# How does the capacitance limit for ESD protection on an RF pin scale?

**Question.** I am adding an electrostatic-discharge clamp to a 2.4 GHz radio input in a 50 Ω system. The input is matched without the clamp, and I need a return loss of at least 15 dB with it. My candidate clamp has 0.5 pF to ground. So far I have used the linear estimate $|\Gamma|\approx\omega C Z_0/2$. Does the candidate pass? And how does the permitted capacitance change with frequency, impedance, return loss and an imperfect match?

---

## Answer

The candidate fails: it gives 14.6 dB. The largest permitted capacitance is 0.479 pF, from

$$
C_{\max}=\frac{2}{\omega Z_0}\,\frac{G}{\sqrt{1-G^2}},\qquad G=10^{-L/20},
$$

where $L$ is the required return loss in dB and $G$ the largest permitted $|\Gamma|$.

**Premises.** The line is lossless with real impedance $Z_0$. The clamp is a linear, lumped capacitor $C$ in parallel with the input resistance, at the plane where $\Gamma$ is defined. Time dependence is $e^{j\omega t}$ with $\omega=2\pi f$, and return loss is the positive number $-20\log_{10}|\Gamma|$. Until the section on mismatch, the input resistance equals $Z_0$.

### What dimensional analysis gives

The reflection can depend on $\omega$, $C$ and $Z_0$. Since $CZ_0$ is a time, these three quantities form one independent dimensionless group, $\omega C Z_0$. So $|\Gamma|$ is a function of that product, and if this function rises steadily, a fixed limit $G$ gives

$$
C_{\max}=\frac{K(G)}{\omega Z_0}.
$$

Thus $C_{\max}$ varies as $1/f$ and as $1/Z_0$ at every fixed $G$. Here a change of $Z_0$ means that line and input resistance change together. The function $K(G)$ needs the circuit.

### The circuit

The load admittance is $Y=1/Z_0+j\omega C$. With $x=\omega C Z_0/2$, this is $Z_0Y=1+2jx$, and

$$
\Gamma=\frac{1-Z_0Y}{1+Z_0Y}=\frac{-jx}{1+jx},\qquad |\Gamma|=\frac{x}{\sqrt{1+x^2}} .
$$

The factor $1/2$ in $x$ arises because the capacitor sees line and load in parallel, a resistance $Z_0/2$. The capacitor absorbs no average power, so the fraction of incident power that reaches the input resistance is $1-|\Gamma|^2=1/(1+x^2)$.

$|\Gamma|$ rises steadily with $x$. Over a frequency band, the upper edge therefore sets the limit. Solving $|\Gamma|\le G$ gives $x\le G/\sqrt{1-G^2}$, which is the formula at the top, with $K(G)=2G/\sqrt{1-G^2}$.

### Small and large $\omega$, $C$ or $Z_0$

These three parameters act through $x$ alone, so they share the same two regimes. The binomial series gives

$$
|\Gamma|=x\,(1+x^2)^{-1/2}= x-\tfrac12x^3+\dots\qquad(x\ll1),
$$

$$
|\Gamma|=(1+x^{-2})^{-1/2}=1-\frac{1}{2x^2}+\dots\qquad(x\gg1).
$$

In the first regime the reflection is proportional to each parameter, and doubling any one of them costs 6.02 dB of return loss to leading order. In the second, the capacitor shorts the input and $|\Gamma|$ saturates.

The leading terms $x$ and $1$ meet at $x=1$. There, half the incident power is reflected and the return loss is 3.01 dB. The regimes mirror each other about this point: replacing $x$ by $1/x$ exchanges the reflected fraction $x^2/(1+x^2)$ and the transmitted fraction $1/(1+x^2)$.

For your candidate, $x=$ 0.188, on the small side. Changing one parameter at a time, the crossover lies here:

| Parameter varied | Crossover | Value |
|---|---|---|
| capacitance | $C_0=2/(\omega Z_0)$ | 2.65 pF |
| frequency | $1/(\pi C Z_0)$ | 12.7 GHz |
| impedance of line and input | $2/(\omega C)$ | 265 Ω |

The candidate would meet the 15 dB requirement up to 2.30 GHz, by the $1/f$ law.

### Strict and loose reflection limits

With $C_0=2/(\omega Z_0)$ as the unit of capacitance, a strict limit gives

$$
\frac{C_{\max}}{C_0}=G\left(1+\tfrac12G^2+\dots\right)\qquad(G\ll1).
$$

The first term is your linear estimate. Since $1/\sqrt{1-G^2}>1$, it understates the permitted capacitance and so errs on the safe side. At 15 dB the full result is 1.62% larger. The excess stays below 1% when the required return loss is above 17.1 dB.

For a loose limit put $G=1-\delta$. Then $1-G^2=2\delta(1-\delta/2)$, and

$$
\frac{C_{\max}}{C_0}=\frac{1-\delta}{\sqrt{2\delta}\,\sqrt{1-\delta/2}}
=\frac{1}{\sqrt{2\delta}}\left(1-\tfrac34\delta+\dots\right)\qquad(\delta\ll1).
$$

The permitted capacitance diverges as total reflection becomes acceptable. The crossover $C_{\max}=C_0$ lies at $G=1/\sqrt2$.

In decibels, define $r=(L\ln10)/10$, so that $G^2=e^{-r}$ and

$$
\frac{C_{\max}}{C_0}=\frac{1}{\sqrt{e^{r}-1}} .
$$

For large $r$ this becomes $e^{-r/2}(1+\tfrac12e^{-r}+\dots)$: to leading order, each additional 20 dB divides the capacitance by 10. For small $r$, $e^r-1=r(1+r/2+\dots)$ gives $r^{-1/2}(1-r/4+\dots)$.

The two leading terms never cross. For $r>0$ we have $r<e^r-1<e^r$, so they bracket the answer:

$$
C_0e^{-r/2}<C_{\max}<\frac{C_0}{\sqrt r}.
$$

At 2.4 GHz and 50 Ω:

| Return loss $L$ (dB) | $G$ | Lower bound $C_0G$ (pF) | $C_{\max}$ (pF) | Upper bound $C_0/\sqrt r$ (pF) |
|---|---|---|---|---|
| 1 | 0.891 | 2.36 | 5.21 | 5.53 |
| 3 | 0.708 | 1.88 | 2.66 | 3.19 |
| 10 | 0.316 | 0.839 | 0.884 | 1.75 |
| 15 | 0.178 | 0.472 | 0.479 | 1.43 |
| 20 | 0.100 | 0.265 | 0.267 | 1.24 |

### If the input was not quite matched

Let the input resistance be $R_i$ instead of $Z_0$, with the line unchanged. Without the capacitor the reflection is

$$
\gamma=\frac{R_i-Z_0}{R_i+Z_0}.
$$

Now $Z_0Y=Z_0/R_i+2jx$. Since $1+Z_0/R_i=2/(1+\gamma)$, dividing numerator and denominator of $\Gamma$ by this sum gives

$$
\Gamma=\frac{\gamma-ju}{1+ju},\qquad u=(1+\gamma)x,\qquad |\Gamma|^2=\frac{\gamma^2+u^2}{1+u^2}.
$$

Solving $|\Gamma|\le G$ for $x$ and dividing by the matched limit leaves

$$
\frac{C_{\max}(\gamma)}{C_{\max}(0)}=\frac{\sqrt{1-\gamma^2/G^2}}{1+\gamma}\qquad(|\gamma|\le G).
$$

For small mismatch, $|\gamma|\ll G$, this is

$$
1-\gamma+\left(1-\frac{1}{2G^2}\right)\gamma^2+\dots
$$

The linear term has a sign. An input resistance above $Z_0$ reduces the capacitance allowance, while one slightly below $Z_0$ increases it, because a smaller resistance lessens the effect of the parallel capacitor. Setting the derivative of the ratio to zero gives $\gamma=-G^2$, where the ratio reaches its maximum $1/\sqrt{1-G^2}$. The ratio returns to 1 at

$$
\gamma=-\frac{2G^2}{1+G^2},
$$

which marks the crossover from gain to loss. For your requirement, the best input resistance is 46.9 Ω, with an allowance of 0.487 pF; the gain ends at 44.2 Ω. Even this best resistance does not rescue the 0.5 pF candidate.

The permitted capacitance peaks just below $R_i=Z_0$ and falls away on both sides, staying under the candidate's value throughout. It is plotted here against the input resistance $R_i$, with the frequency held at 2.4 GHz, the line at 50 Ω and the required return loss at 15 dB.

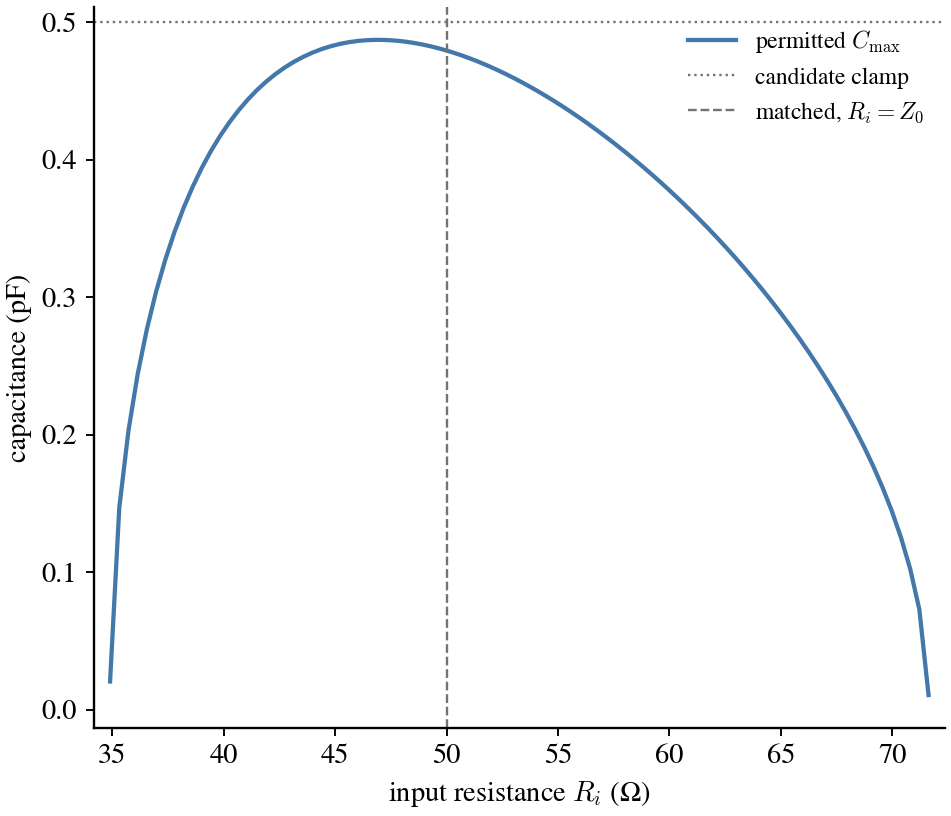

At the other extreme, $\gamma=\pm G(1-\eta)$ with $\eta\ll1$, the ratio falls as $\sqrt{2\eta}/(1\pm G)$. It vanishes when the resistive mismatch alone uses the whole reflection limit. Two examples at 15 dB: an input of 60 Ω permits 0.378 pF, and one of 40 Ω permits 0.421 pF.

### What this leaves for the clamp

A bond pad that was not part of the input when it was matched adds its capacitance to that of the clamp. Return to the matched input and consider a model with such a pad, of assumed fixed capacitance $C_p=$ 100 fF, and a clamp whose current capability is proportional to its capacitance, with an assumed ratio $k=$ 5 mA/fF. If pad and clamp together use the allowance, the clamp can carry

$$
I=k\,(C_{\max}-C_p)=kC_p\left(\frac{f_0}{f}-1\right),\qquad f_0=\frac{G}{\pi Z_0C_p\sqrt{1-G^2}} .
$$

- **Low frequency, $f\ll f_0$:** $I\approx kC_pf_0/f$, with relative correction $-f/f_0$.
- **Near the end, $f=f_0(1-\epsilon)$:** $I=kC_p(\epsilon+\epsilon^2+\dots)$, so the capability vanishes linearly.
- **Crossover, $f=f_0/2$:** pad and clamp have equal shares of the capacitance.

For the assumed values, $f_0=$ 11.5 GHz and the model clamp carries 1.90 A at 2.4 GHz. At twice that frequency it carries 0.698 A, less than half as much, because the pad's share does not shrink. At 2.4 GHz the pad alone produces a return loss of 28.5 dB, so a requirement above that value leaves no room for a clamp.

For your design, then, the shunt capacitance added to the matched input must stay at or below 0.479 pF. This includes the pad only if the pad was not part of the input when it was matched.